A tungsten precursor gas is pulsed onto a surface. Each molecule that reacts occupies a site; if the attached product decomposes, its tungsten stays and a new site opens on top. $N$ counts the molecules taken up this way per original site. The curves come from a rate model with round, invented parameters, not from a real compound.

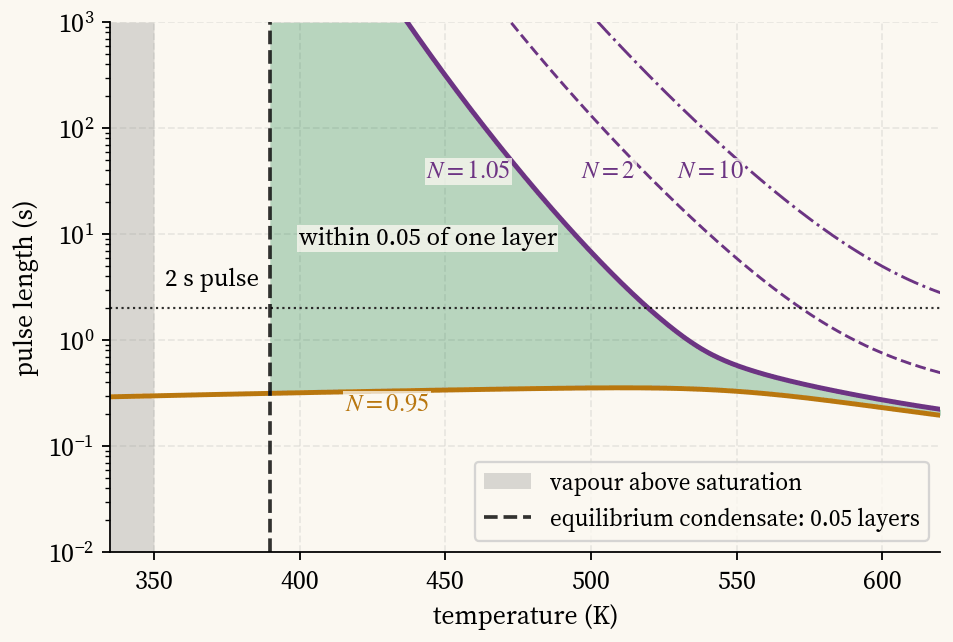

**Exercise**

a) At 550 K, find the average uptake rate up to $N=0.95$.

b) At the same temperature, find the rate between $N=2$ and $N=10$. What sets each rate?

c) The pulse is cut from 2 s to 1 s. How does the green temperature range change, and why?

**Solution**

a) The orange curve gives about 0.33 s, so the rate is $0.95/0.33\approx2.9$ layers/s. Empty sites are filling.

b) The dashed and dash-dotted curves give about 6 s and 50 s: $8/44\approx0.18$ layers/s, some 16 times slower. Growth now waits for decomposition to open sites.

c) The hot edge follows $N=1.05$, from about 520 K to 535 K: a shorter pulse leaves less time for decomposition, so a faster rate is tolerable. The cold edge stays on the black dashed line, because it marks condensate at equilibrium, an amount independent of pulse length.